# How do I speed up a full-transfer coupler using real coupling alone?

**Question.** I'm designing a silicon nitride coupler for a vacuum wavelength of 800 nm. All the light enters guide 1 and should leave in guide 2 after 200 µm. I have a target coupling $\kappa(z)$ and a target detuning $\delta(z)$ whose supermode turns from one guide into the other. At this length I can't rely on the profiles varying slowly. The counterdiabatic correction restores the following, but it makes the coupling complex, and I can set only a real coupling (through the gap) and a detuning (through the widths). Which real profiles do the same job, and what has to hold at the two ends?

---

**Answer.** Define $\theta$ by $\tan\theta=\kappa/\delta$ and build

$$
\kappa_{\rm n}=\sqrt{\kappa^2+\left(\frac{\theta'}{2}\right)^2},\qquad
\delta_{\rm n}=\delta-\frac{\varphi'}{2},\qquad
\varphi=\arctan\frac{\theta'}{2\kappa},
$$

where a prime means $d/dz$. The powers in the two guides then follow the target supermode at every $z$. The fields agree with it at an end, up to a common phase, if $\varphi=0$ there or if the light is in a single guide there. Full transfer over a finite length with bounded $\sqrt{\kappa^2+\delta^2}$ uses the second case, and there $|\varphi|$ must tend to $\pi/2$ at both ends.

## Premises and conventions

Each guide carries one forward mode, with amplitude $A_j$ normalised so that $|A_j|^2$ is its power. There is no loss and no reflection. The propagation constants are $\beta_1(z)$ and $\beta_2(z)$, the coupling $\kappa(z)$ is real, and

$$
A_1'=-i\beta_1A_1-i\kappa A_2,\qquad A_2'=-i\beta_2A_2-i\kappa A_1 .
$$

Let $\bar\beta=(\beta_1+\beta_2)/2$ and $\delta=(\beta_1-\beta_2)/2$, so $\delta$ is *half* the mismatch. Substituting $A_j=a_j\exp(-i\int_0^z\bar\beta\,dz_1)$ removes the common phase:

$$
i\,a'=H_0a,\qquad
H_0=\begin{pmatrix}\delta&\kappa\\ \kappa&-\delta\end{pmatrix}=\delta\sigma_z+\kappa\sigma_x .
$$

The Pauli matrices have their standard form, with $\sigma_y=\begin{pmatrix}0&-i\\ i&0\end{pmatrix}$.

I take $\kappa>0$ for $0<z<L$ and choose the branch $0<\theta<\pi$ there. With $\Omega=\sqrt{\kappa^2+\delta^2}$,

$$
\kappa=\Omega\sin\theta,\qquad \delta=\Omega\cos\theta .
$$

The profiles are smooth enough for $\theta''$ to exist inside the coupler, and $\varphi$ and $\varphi'$ have finite limits at the ends.

## Step 1: the target supermodes

The half-angle formulas give $H_0u_\pm=\pm\Omega u_\pm$ for

$$
u_+=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix},\qquad
u_-=\begin{pmatrix}-\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.
$$

For example, the first component of $H_0u_+$ is $\Omega(\cos\theta\cos\frac\theta2+\sin\theta\sin\frac\theta2)=\Omega\cos\frac\theta2$. As $\theta$ goes from $0$ to $\pi$, $u_+$ turns from guide 1 into guide 2.

## Step 2: what disturbs the following, and what cancels it

Put $u_+$ and $u_-$ into the columns of a matrix $R$. It is a rotation,

$$
R=e^{-i\theta\sigma_y/2},\qquad R'=-\frac{i\theta'}{2}\sigma_yR .
$$

Write $a=Rc$, so that $c_\pm$ are the supermode amplitudes. Inserting this into $ia'=H_0a$ and multiplying by $R^\dagger$ gives

$$
i\,c'=\left(R^\dagger H_0R-iR^\dagger R'\right)c
=\left(\Omega\sigma_z-\frac{\theta'}{2}\sigma_y\right)c .
$$

The term with $\theta'$ couples the supermodes. To cancel it, add to $H_0$ the matrix

$$
H_1=\frac{\theta'}{2}\sigma_y .
$$

Since $R$ commutes with $\sigma_y$, we have $R^\dagger H_1R=\frac{\theta'}2\sigma_y$. What remains is $ic'=\Omega\sigma_zc$. Hence, under $H_0+H_1$, two exact solutions are

$$
a_\pm=e^{\mp i\chi}u_\pm,\qquad \chi(z)=\int_0^z\Omega\,dz_1 .
$$

No slowness of $\theta$ was used.

## Step 3: moving the complex phase into the detuning

The upper off-diagonal element of $H_0+H_1$ is

$$
\kappa-\frac{i\theta'}{2}=\kappa_{\rm n}e^{-i\varphi},
$$

with $\kappa_{\rm n}$ and $\varphi$ as defined at the top. The arctangent gives the right quadrant because $\kappa>0$. The lower element is the complex conjugate.

Now give the two amplitudes opposite phases:

$$
a=Vb,\qquad
V=\begin{pmatrix}e^{-i\varphi/2}&0\\0&e^{i\varphi/2}\end{pmatrix}.
$$

The equation for $b$ is

$$
i\,b'=\left[V^\dagger(H_0+H_1)V-iV^\dagger V'\right]b .
$$

Both terms in the bracket follow directly:

- In the first, the diagonal $\pm\delta$ is unchanged. The upper off-diagonal element becomes $e^{i\varphi/2}\,\kappa_{\rm n}e^{-i\varphi}\,e^{i\varphi/2}=\kappa_{\rm n}$, which is real.
- In the second, $V'=-\frac{i\varphi'}2\sigma_zV$, so $-iV^\dagger V'=-\frac{\varphi'}2\sigma_z$.

Therefore

$$
\boxed{\,i\,b'=\begin{pmatrix}\delta_{\rm n}&\kappa_{\rm n}\\ \kappa_{\rm n}&-\delta_{\rm n}\end{pmatrix}b,\qquad
\delta_{\rm n}=\delta-\frac{\varphi'}2\,}
$$

This is an ordinary coupler with real coupling. If your mode equations have $+i$ where mine have $-i$, take the complex conjugate of this equation: the matrix is real, so the same profiles apply.

For computing $\varphi'$, differentiate the arctangent:

$$
\varphi'=\frac{\kappa\theta''-\kappa'\theta'}{2\kappa_{\rm n}^2}.
$$

## Step 4: what the light does in the built coupler

From $b=V^\dagger a$, the two solutions are

$$
b_+=e^{-i\chi}\begin{pmatrix}e^{i\varphi/2}\cos\frac\theta2\\ e^{-i\varphi/2}\sin\frac\theta2\end{pmatrix},\qquad
b_-=e^{i\chi}\begin{pmatrix}-e^{i\varphi/2}\sin\frac\theta2\\ e^{-i\varphi/2}\cos\frac\theta2\end{pmatrix}.
$$

For light launched as $b_+(0)$, the guide powers are

$$
P_1=\cos^2\frac\theta2,\qquad P_2=\sin^2\frac\theta2
$$

at every $z$. They are the powers of the target supermode $u_+$. The relative phase differs from that of $u_+$ by $-\varphi$.

## Step 5: the condition at the ends

The vector $b_+$ is proportional to $u_+$ in two cases:

1. **$\varphi=0$.** The relative phase then agrees for any power split. This is the condition for an end where both guides carry light.
2. **$\theta=0$ or $\theta=\pi$.** One component is zero, so there is no relative phase to match, whatever the value of $\varphi$.

Full transfer over a finite length with bounded $\Omega$ needs case 2. To see this, use $\tan\varphi=\theta'/(2\Omega\sin\theta)$ to write

$$
\frac{d}{dz}\ln\tan\frac\theta2=\frac{\theta'}{\sin\theta}=2\Omega\tan\varphi .
$$

If $\varphi$ tended to a value other than $\pm\pi/2$ at an end, the right side would stay bounded near it. Then $\ln\tan(\theta/2)$ would stay finite, and $\theta$ could not reach $0$ or $\pi$. For $\theta$ going from $0$ to $\pi$, the logarithm goes from $-\infty$ to $+\infty$, so its derivative cannot be negative near either end, which selects the positive sign. Following $u_+$ from guide 1 into guide 2 therefore requires $\varphi\to\pi/2$ at both ends.

## Step 6: a profile for full transfer

Take constant $\Omega$ and, with $s=z/L$,

$$
\theta=\pi s^2(3-2s),\qquad \theta'=\frac{6\pi}{L}s(1-s).
$$

**The ends.** Here

$$
\cot\varphi=\frac{2\Omega\sin\theta}{\theta'}
=\Omega z\,\frac{3-2s}{3(1-s)}\,\frac{\sin\theta}{\theta}.
$$

At $z=0$ this vanishes with slope $\Omega$. Since $\varphi=\frac\pi2-\arctan(\cot\varphi)$, it follows that $\varphi(0)=\pi/2$ and $\varphi'(0)=-\Omega$, so

$$
\kappa_{\rm n}(0)=0,\qquad \delta_{\rm n}(0)=\tfrac32\Omega .
$$

The profile obeys $\theta(L-z)=\pi-\theta(z)$. This makes $\kappa_{\rm n}$ and $\varphi$ even about the centre and $\delta_{\rm n}$ odd. Hence $\kappa_{\rm n}(L)=0$ and $\delta_{\rm n}(L)=-\frac32\Omega$. Both built profiles stay finite, and the coupling starts and ends at zero.

**The peak coupling.** Both $\sin\theta$ and $\theta'$ are largest at the centre, so

$$
\kappa_{\rm max}=\sqrt{\Omega^2+\left(\frac{3\pi}{4L}\right)^2}.
$$

**The price of a short device.** Since $\kappa_{\rm n}>\theta'/2$ inside the coupler,

$$
\kappa_{\rm max}L\ge\int_0^L\kappa_{\rm n}\,dz>\int_0^L\frac{\theta'}2\,dz=\frac\pi2 .
$$

The correction therefore removes the need for slow variation but leaves the bound $L>\pi/(2\kappa_{\rm max})$.

## Step 7: cutting the ends to keep the gap finite

If the coupling falls exponentially with the gap, $\kappa_{\rm n}=0$ requires an infinite gap. So keep the profiles for $\varepsilon\le z\le L-\varepsilon$ and set the coupling to zero outside. The resulting error has a closed form.

Let $B$ have columns $b_+$ and $b_-$. It is unitary and its columns solve the built equation, so $B(L-\varepsilon)B^\dagger(\varepsilon)$ carries the amplitudes across the kept section. Write $\theta_\varepsilon=\theta(\varepsilon)$, $\varphi_\varepsilon=\varphi(\varepsilon)$ and $X=\Omega(L-2\varepsilon)$. With the symmetry above, the amplitude from guide 1 to guide 2 is

$$
t=e^{-i\varphi_\varepsilon}\left(e^{-iX}\cos^2\frac{\theta_\varepsilon}2-e^{iX}\sin^2\frac{\theta_\varepsilon}2\right).
$$

Taking the squared modulus,

$$
|t|^2=\cos^4\frac{\theta_\varepsilon}2+\sin^4\frac{\theta_\varepsilon}2-2\sin^2\frac{\theta_\varepsilon}2\cos^2\frac{\theta_\varepsilon}2\cos2X ,
$$

and so the fraction left in guide 1 is

$$
1-|t|^2=\sin^2\theta_\varepsilon\,\cos^2X .
$$

It vanishes as $\varepsilon\to0$, which recovers full transfer.

## Numbers for your coupler

Your wavelength is 800 nm and $L$ is 200 µm. I cut $\varepsilon$ = 10 µm from each end. The rest is a model of the nitride guides with assumed parameters:

- The target has an assumed $\Omega$ of 20 mm⁻¹.
- The coupling follows $\kappa_{\rm n}=\kappa_ce^{-g/d}$ for a gap $g$, with assumed $\kappa_c$ = 200 mm⁻¹ and $d$ = 100 nm, both taken as independent of the detuning.

The gap is then $g=d\ln(\kappa_c/\kappa_{\rm n})$. With $\beta_j=2\pi n_j/\lambda$, the effective-index difference to be set through the widths is $n_1-n_2=\lambda\delta_{\rm n}/\pi$.

| $z$ (µm) | $\kappa_{\rm n}$ (mm⁻¹) | $\delta_{\rm n}$ (mm⁻¹) | $n_1-n_2$ | $g$ (nm) | $\sin^2(\theta/2)$ |
|---|---|---|---|---|---|
| 10 | 2.28 | 29.9 | 0.00762 | 447 | 1.30 × 10⁻⁴ |
| 50 | 12.9 | 22.6 | 0.00574 | 274 | 0.0590 |
| 100 | 23.2 | 0 | 0 | 215 | 1/2 |
| 150 | 12.9 | −22.6 | −0.00574 | 274 | 0.941 |
| 190 | 2.28 | −29.9 | −0.00762 | 447 | 1.00 |

The last column is the power fraction in guide 2 for the uncut design. At the peak coupling of 23.2 mm⁻¹, the bound of Step 6 requires a length above 67.7 µm, which the chosen $L$ satisfies.

The built coupling lies above the target coupling inside the device, and both fall towards zero at the ends, where the built detuning is larger in magnitude than the target detuning. The curves show the uncut profiles against $z/L$, with $L$ fixed at 200 µm and $\Omega$ at 20 mm⁻¹.

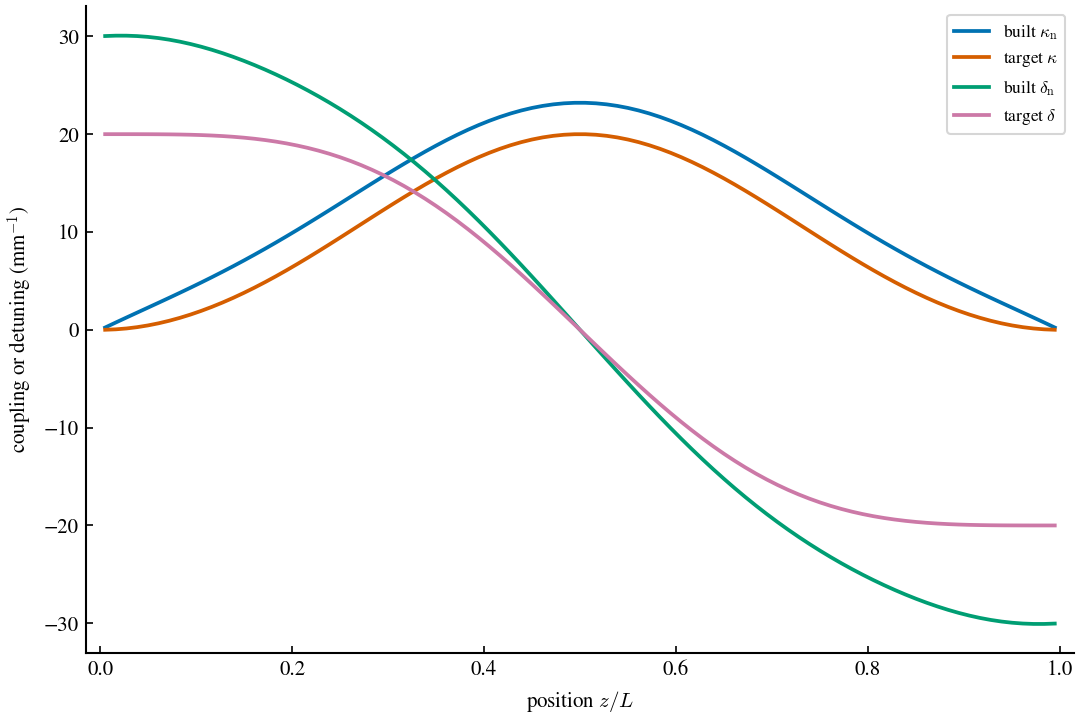

For the cut coupler, $\theta_\varepsilon$ is 0.0228 rad and $X$ is 3.60 rad. The fraction left in guide 1 is 4.17 × 10⁻⁴, so the model coupler delivers 99.958 % of the power to guide 2.